# The tin-rich ternary eutectic from two compound solubilities

**Problem.** Liquid tin contains two dilute solutes, A and B, each of which forms a solid compound with tin.

(a) Derive the equation for the temperature $T_E$ at which the liquid coexists with solid tin and both compounds.

(b) Show that this equation has one solution and that the solution is a eutectic.

(c) Relate the depression of $T_E$ below the melting point of tin to the depressions of the two binary eutectics.

(d) Evaluate the results for a model of Sn–Ag–Co.

## Premises and conventions

Mole fractions count atoms, so that $x_{\rm Sn}+x_A+x_B=1$ in the liquid. $R$ is the gas constant and $T_m$ is the melting point of pure tin. An enthalpy of reaction is positive when heat is absorbed.

**P1.** The pressure is fixed. The phases considered are the liquid, solid tin and the two compounds. They are bulk phases in equilibrium, without interfacial or elastic energy.

**P2.** Tin freezes pure, with molar Gibbs energy $g_{\rm Sn}$. The compounds have fixed compositions, and neither dissolves the other solute. They are written per mole of solute, as $\mathrm{ASn}_m$ and $\mathrm{BSn}_n$, with Gibbs energies $g_\alpha$ and $g_\beta$. In this convention $\mathrm{Ag_3Sn}$ is $\mathrm{AgSn}_{1/3}$.

**P3.** The liquid is an ideal dilute solution. For amounts $N_i$ with sum $N$, its Gibbs energy is

$$G=\sum_i N_i\left(\mu_i^\circ+RT\ln x_i\right),\qquad x_i=N_i/N .$$

Here $\mu_{\rm Sn}^\circ$ belongs to pure liquid tin. The quantities $\mu_A^\circ$ and $\mu_B^\circ$ are Henry's-law standard potentials: they contain the interaction of each solute with tin and do not depend on composition.

**P4.** The molar enthalpy of melting of tin, $L>0$, is independent of temperature, and so is its entropy of melting. The same holds for the standard enthalpies $H_A$, $H_B$ and entropies $S_A$, $S_B$ of dissolving the compounds in the liquid, counted per mole of solute.

**P5.** The enthalpies satisfy $H_A>(m+1)L$ and $H_B>(n+1)L$. The solubility products at $T_m$, called $a$ and $b$ and defined in Step 2, satisfy $(1+m)a+(1+n)b<1$.

## (a) The equation for the eutectic temperature

### Step 1. Chemical potentials in the liquid

Differentiate $G$ with respect to $N_i$ at fixed temperature and fixed other amounts. The logarithmic terms give

$$\frac{\partial}{\partial N_i}\sum_j N_j\ln\frac{N_j}{N}=\ln x_i+1-\sum_j\frac{N_j}{N}=\ln x_i ,$$

and therefore

$$\mu_i=\mu_i^\circ+RT\ln x_i . \tag{1}$$

This is Raoult's law for tin and Henry's law for each solute.

### Step 2. Equilibrium with each solid

At equilibrium, the transfer of a small amount of a solid into the liquid leaves the total Gibbs energy unchanged to first order. One mole of $\mathrm{ASn}_m$ supplies one mole of A and $m$ moles of tin, and likewise for $\mathrm{BSn}_n$. The three conditions are

$$\mu_{\rm Sn}=g_{\rm Sn},\qquad \mu_A+m\mu_{\rm Sn}=g_\alpha,\qquad \mu_B+n\mu_{\rm Sn}=g_\beta . \tag{2}$$

The unknowns are $T$ and two independent mole fractions. Their number equals the number of conditions, in agreement with the phase rule: three components in four phases at fixed pressure have no degree of freedom.

Pure liquid and solid tin have equal Gibbs energies at $T_m$, so the entropy of melting is $L/T_m$. By P4, $\mu_{\rm Sn}^\circ-g_{\rm Sn}=L(1-T/T_m)$. With (1), the first condition becomes

$$x_{\rm Sn}=s(T),\qquad s(T)\equiv\exp\left[-\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)\right]. \tag{3}$$

For the first compound, P4 gives $\mu_A^\circ+m\mu_{\rm Sn}^\circ-g_\alpha=H_A-TS_A$. Inserting (1) into the second condition gives $RT\ln(x_Ax_{\rm Sn}^m)=-(H_A-TS_A)$, and the third condition is treated in the same way. Hence

$$x_Ax_{\rm Sn}^{m}=K_A(T),\qquad x_Bx_{\rm Sn}^{n}=K_B(T), \tag{4}$$

with the solubility products $K_i=\exp(S_i/R-H_i/RT)$. Define $a=K_A(T_m)$ and $b=K_B(T_m)$. These two constants replace the entropies:

$$K_A=a\exp\left[-\frac{H_A}{R}\left(\frac1T-\frac1{T_m}\right)\right],\qquad K_B=b\exp\left[-\frac{H_B}{R}\left(\frac1T-\frac1{T_m}\right)\right].$$

### Step 3. Elimination of the composition

In the presence of solid tin, (3) fixes the tin fraction of the liquid. Substitution in (4) gives $x_A=K_As^{-m}$ and $x_B=K_Bs^{-n}$, that is,

$$x_A(T)=a\exp\left[-\frac{Q_A}{R}\left(\frac1T-\frac1{T_m}\right)\right],\qquad x_B(T)=b\exp\left[-\frac{Q_B}{R}\left(\frac1T-\frac1{T_m}\right)\right], \tag{5}$$

where

$$Q_A=H_A-mL,\qquad Q_B=H_B-nL .$$

By Hess's law, $Q_A$ is the enthalpy of the reaction in which $\mathrm{ASn}_m$ gives its A to the liquid and its tin to the solid tin phase. The same holds for $Q_B$.

The three mole fractions must add to one, so $s(T)=1-x_A(T)-x_B(T)$. Taking the logarithm gives the required equation:

$$\boxed{\;\ln\left[1-x_A(T_E)-x_B(T_E)\right]=-\frac{L}{R}\left(\frac1{T_E}-\frac1{T_m}\right)\;} \tag{6}$$

Once $T_E$ is known, (5) gives the composition of the liquid.

The functions (5) are the solubilities in a liquid that is also saturated with solid tin. They differ from the solubilities in a binary liquid that coexists with its compound alone. For B, that binary solubility $x_B'$ is the smallest positive root of $x(1-x)^n=K_B$. Comparison with (4) at $T_E$ gives

$$\frac{x_B}{x_B'}=\left(\frac{1-x_B'}{1-x_A-x_B}\right)^{n}. \tag{7}$$

The function $x(1-x)^n$ vanishes at $x=0$ and exceeds $K_B$ at $x=x_B$, because $1-x_B>x_{\rm Sn}$. Thus $x_B'<x_B$. Solute A dilutes the tin, and more B is needed to reach the same solubility product.

## (b) Uniqueness and eutectic character

### Step 4. There is one root

Introduce the dimensionless quantities

$$u=\frac{L}{R}\left(\frac1T-\frac1{T_m}\right),\qquad p=\frac{Q_A}{L},\qquad q=\frac{Q_B}{L},\qquad \theta=\frac{RT_m}{L}.$$

The variable $u$ increases on cooling, and P5 gives $p>1$ and $q>1$. Solving for the temperature gives $T=T_m/(1+\theta u)$, so the depression below the melting point is

$$\Delta T(u)=T_m-T=T_m\frac{\theta u}{1+\theta u}. \tag{8}$$

In these variables $s=e^{-u}$, $x_A=ae^{-pu}$ and $x_B=be^{-qu}$. Equation (6) is equivalent to

$$f(u)\equiv1-e^{-u}-ae^{-pu}-be^{-qu}=0 . \tag{9}$$

The derivative

$$f'(u)=s+px_A+qx_B \tag{10}$$

is a sum of positive terms, so $f$ increases strictly. Further, $f(0)=-(a+b)<0$, and $f\to1$ as $u\to\infty$. By the intermediate value theorem and monotonicity there is one root $u_E$, and it is positive. Therefore $T_E<T_m$.

### Step 5. The root is a eutectic

A ternary eutectic is a four-phase equilibrium in which the liquid turns into all three solids when heat is withdrawn. The amounts of the solids and the sign of the heat must therefore be established.

Conservation of A and B requires that one mole of liquid yield $x_A$ moles of $\mathrm{ASn}_m$ and $x_B$ moles of $\mathrm{BSn}_n$. The tin that remains for the tin phase is

$$\nu=x_{\rm Sn}-mx_A-nx_B=1-(1+m)x_A-(1+n)x_B . \tag{11}$$

Since $u_E>0$, we have $x_A<a$ and $x_B<b$, and P5 then gives $\nu>0$. All three amounts are positive. The liquid composition thus lies inside the triangle whose corners are tin and the two compounds.

The mixing term in P3 is proportional to $T$ and contributes no enthalpy. The heat released when one mole of this liquid freezes is therefore

$$L_E=\nu L+x_AH_A+x_BH_B=Lx_{\rm Sn}+Q_Ax_A+Q_Bx_B=Lf'(u_E), \tag{12}$$

which is positive by (10). The equilibrium is a eutectic.

It remains to show that no liquid in the triangle is stable below $T_E$. Take one mole of liquid with any mole fractions $y_i$ in the triangle. The solids of the same overall composition have the Gibbs energy

$$y_{\rm Sn}g_{\rm Sn}+y_A(g_\alpha-mg_{\rm Sn})+y_B(g_\beta-ng_{\rm Sn}).$$

The definitions in Steps 2 and 3 give $\mu_{\rm Sn}^\circ-g_{\rm Sn}=-RT\ln s$ and $\mu_A^\circ-g_\alpha+mg_{\rm Sn}=-RT\ln x_A(T)$, with the corresponding relation for B. The Gibbs energy of the liquid minus that of the solids is then

$$\Delta G=RT\left[y_{\rm Sn}\ln\frac{y_{\rm Sn}}{s(T)}+y_A\ln\frac{y_A}{x_A(T)}+y_B\ln\frac{y_B}{x_B(T)}\right].$$

Jensen's inequality for the concave logarithm, with the weights $y_i$, gives

$$\Delta G\ge-RT\ln\left[s+x_A+x_B\right]=-RT\ln\left[1-f(u)\right]. \tag{13}$$

Below $T_E$ we have $0<f<1$, so $\Delta G>0$ and every such liquid lowers its Gibbs energy by freezing. At $T_E$ the bound is zero, and it is reached at the composition given by (3) and (5). Hence $T_E$ is the lowest temperature at which a liquid in the triangle is stable.

## (c) Addition of the depressions

### Step 6. Bounds from the binary eutectics

Setting $b=0$ in (9) gives the eutectic of tin with $\mathrm{ASn}_m$, and setting $a=0$ gives that of tin with $\mathrm{BSn}_n$. Their roots $u_A$ and $u_B$ satisfy

$$1-e^{-u_A}=ae^{-pu_A},\qquad 1-e^{-u_B}=be^{-qu_B}. \tag{14}$$

Call the corresponding temperatures $T_A$ and $T_B$, and the three depressions $\Delta T_A$, $\Delta T_B$ and $\Delta T_E$.

*Lower bound.* By (14), $f(u_A)=-be^{-qu_A}<0$. Since $f$ increases, $u_E>u_A$. The same argument gives $u_E>u_B$.

*Upper bound.* Put $w=u_A+u_B$ and multiply $f(w)$ by $e^w$:

$$e^wf(w)=e^w-1-ae^{-(p-1)w}-be^{-(q-1)w}.$$

Because $p>1$ and $w>u_A$, equation (14) gives $ae^{-(p-1)w}<ae^{-(p-1)u_A}=e^{u_A}-1$. Likewise the last term is smaller in magnitude than $e^{u_B}-1$. Therefore

$$e^wf(w)>e^w-1-(e^{u_A}-1)-(e^{u_B}-1)=(e^{u_A}-1)(e^{u_B}-1)>0,$$

and so $u_E<u_A+u_B$.

The depression (8) increases with $u$. It also satisfies $\Delta T(u_A+u_B)<\Delta T(u_A)+\Delta T(u_B)$, because the common denominator $1+\theta w$ on the left exceeds each denominator on the right. Combining these facts,

$$\max(\Delta T_A,\Delta T_B)<\Delta T_E<\Delta T_A+\Delta T_B . \tag{15}$$

Define the deficit from additivity as $\delta=\Delta T_A+\Delta T_B-\Delta T_E$. By (15), it is positive and less than the smaller binary depression.

### Step 7. Expansion for small solubilities

At $a=b=0$ the root is $u=0$, where $f'=1$. By the implicit function theorem, $u_E$ has a power series in $a$ and $b$. Write $\sigma=a+b$, and let $O_3$ denote terms of third and higher order in $a$ and $b$ at fixed $p$, $q$ and $\theta$. Expanding (9) gives

$$u-\tfrac12u^2=\sigma-(pa+qb)u+O_3 .$$

At first order $u=\sigma$. Inserting this value in the second-order terms gives

$$u_E=\sigma+\tfrac12\sigma^2-\sigma(pa+qb)+O_3 .$$

Equation (8) expands as $\Delta T=\theta T_m(u-\theta u^2+\dots)$, with $\theta T_m=RT_m^2/L$. Hence

$$\Delta T_E=\frac{RT_m^2}{L}\left[\sigma+\left(\tfrac12-\theta\right)\sigma^2-\sigma(pa+qb)\right]+O_3 . \tag{16}$$

The first term is van 't Hoff's law for the total solute fraction $a+b$, and it is additive in the two solutes.

The binary depressions follow from (16) with $b=0$ or $a=0$. In the deficit, the terms in $a$, $b$, $a^2$ and $b^2$ cancel. The mixed term in the bracket of (16) is $(1-2\theta-p-q)ab$, so

$$\delta=\frac{RT_m^2}{L}\,(p+q+2\theta-1)\,ab+O_3 .$$

To this order, $a$ may be replaced by $L\Delta T_A/RT_m^2$ and $b$ by $L\Delta T_B/RT_m^2$. The result is

$$\boxed{\;\Delta T_E=\Delta T_A+\Delta T_B-\kappa\,\Delta T_A\Delta T_B+O_3,\qquad \kappa=\frac{Q_A+Q_B-L}{RT_m^2}+\frac{2}{T_m}\;} \tag{17}$$

The two depressions thus nearly add: they are of first order in the solubilities, while the deficit is of second order. At leading order,

$$\frac{\delta}{\Delta T_E}=\kappa\,\frac{\Delta T_A\Delta T_B}{\Delta T_A+\Delta T_B},\qquad \frac{\delta}{\Delta T_B}=\kappa\,\Delta T_A .$$

If B is the less soluble solute, the first ratio is less than $\kappa\Delta T_B$, whereas the second is set by the larger depression $\Delta T_A$. A small relative error in the total depression therefore does not imply a small relative error in the contribution of B.

### Step 8. The contribution of the less soluble solute

To obtain this contribution without expanding in $a$, differentiate (9) with respect to $b$ at fixed $a$. This gives $f'(u_E)\,du_E/db=e^{-qu_E}$. At $b=0$ the root is $u_A$ and $s=1-x_A(T_A)$, so (10) becomes $f'=1+(p-1)x_A(T_A)$. The definition of $u$ gives $dT/du=-RT^2/L$. Therefore

$$T_A-T_E=\frac{RT_A^2}{L}\,\frac{be^{-qu_A}}{1+(p-1)x_A(T_A)}+O(b^2). \tag{18}$$

In the binary system of tin and B, (16) gives $\Delta T_B=(RT_m^2/L)\,b+O(b^2)$. The fraction of this depression that is added to $\Delta T_A$ has the limit

$$r=\lim_{b\to0}\frac{T_A-T_E}{\Delta T_B}=\left(\frac{T_A}{T_m}\right)^2\cdot e^{-qu_A}\cdot\frac{1}{1+(p-1)x_A(T_A)}. \tag{19}$$

Each of the three factors is less than one. The first is the change of the coefficient $RT^2/L$ between $T_m$ and $T_A$. The second is the fall in the solubility of B over the same interval. The third contains the fall in the solubility of A during the further cooling from $T_A$ to $T_E$.

**Range of validity.** Equation (6) rests on P1–P4. The uniqueness of the root, its eutectic character and the bounds (15) use P5 as well. Equation (17) is in addition an expansion in both $a$ and $b$, and (18) is an expansion in $b$.

## (d) Numerical illustration: a model of Sn–Ag–Co

Let A be silver, with the compound $\mathrm{Ag_3Sn}$ and $m=1/3$. Let B be cobalt, with a stannide of assumed composition $n$ = 3, that is, $\mathrm{CoSn_3}$. The following parameters are assumed round values, and all results below are those of this model.

| Phase | Assumed enthalpy | Assumed second parameter |
|---|---|---|
| Tin | $L$ = 7 kJ/mol | $T_m$ = 505 K |
| $\mathrm{Ag_3Sn}$ | $H_A$ = 30 kJ per mole of Ag | $a$ = 0.045 |
| $\mathrm{CoSn_3}$ | $H_B$ = 70 kJ per mole of Co | $b$ = 0.001 |

These give $Q_A$ = 27.7 kJ/mol and $Q_B$ = 49 kJ/mol, and hence $p$ = 3.95, $q$ = 7 and $\theta$ = 0.600. Both $p$ and $q$ exceed one, and $(1+m)a+(1+n)b$ = 0.0640 is less than one, so P5 is satisfied.

Solve (14) and (9) numerically, convert the roots with (8), and take the compositions from (5):

| Eutectic | Root $u$ | Temperature (K) | Depression (K) | Ag (at.%) | Co (at.%) |
|---|---|---|---|---|---|
| Sn–Ag | 0.03929 | 493.37 | 11.627 | 3.853 | 0 |
| Sn–Co | 9.936 × 10⁻⁴ | 504.70 | 0.301 | 0 | 0.0993 |
| Sn–Ag–Co | 0.03997 | 493.18 | 11.824 | 3.842 | 0.0756 |

**Additivity.** The binary depressions add to 11.928 K, so the ternary depression lies within the bounds (15). The deficit is $\delta$ = 0.105 K. With $\kappa$ = 0.0368 K⁻¹, the second-order term of (17) gives 0.129 K for it. The deficit is 0.88 % of the total depression, but about a third of the Sn–Co depression.

The bounds (15) of Step 6 are plotted with the full solution $\Delta T_E$ and the second-order formula (17) as the solubility product $b$ is raised, with $a$ = 0.045 and the other parameters held fixed. At the model's value $b$ = 0.001, the ternary depression is close to the sum of the binary ones. As $b$ grows, it stays between the bounds but falls increasingly short of the sum, and (17) overestimates this deficit throughout the range shown.

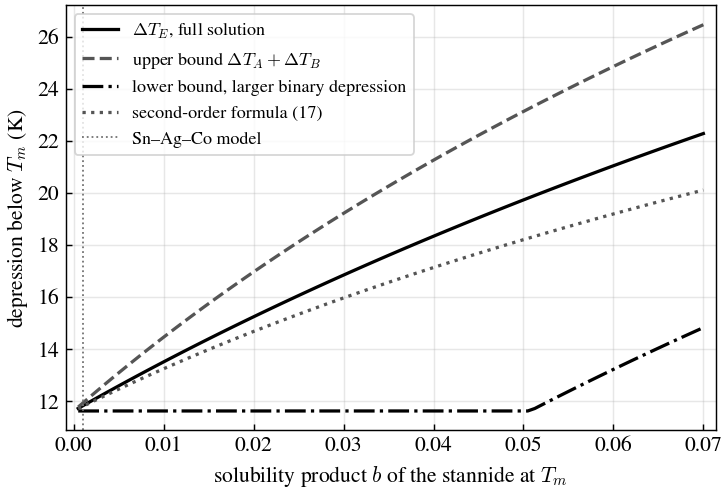

**Effect of cobalt.** Saturation with the stannide lowers the Sn–Ag eutectic by $T_A-T_E$ = 0.196 K, and the first-order formula (18) gives 0.197 K. The three factors of (19) are 0.954, 0.760 and 0.898, with product $r$ = 0.651. The full solution gives $(T_A-T_E)/\Delta T_B$ = 0.652. The second factor is the smallest, so the fall in cobalt solubility is the largest of the three reductions. By (7), the cobalt fraction of the eutectic liquid is 1.13 times that of a silver-free liquid saturated with the stannide at the same temperature.

**Freezing.** By (11), a fraction $\nu$ = 94.57 % of the atoms enters the tin phase. The fraction $(1+m)x_A$ = 5.12 % enters $\mathrm{Ag_3Sn}$, and $(1+n)x_B$ = 0.30 % enters $\mathrm{CoSn_3}$. By (12), the heat released is $L_E$ = 7.83 kJ per mole of atoms.

**Composition by mass.** The mass fractions are $x_iM_i/\sum_jx_jM_j$, with the given atomic masses $M_{\rm Sn}$ = 118.71 amu, $M_{\rm Ag}$ = 107.87 amu and $M_{\rm Co}$ = 58.933 amu. The ternary eutectic of the model lies at **3.51 wt% Ag and 0.038 wt% Co, with $T_E$ = 493.2 K**.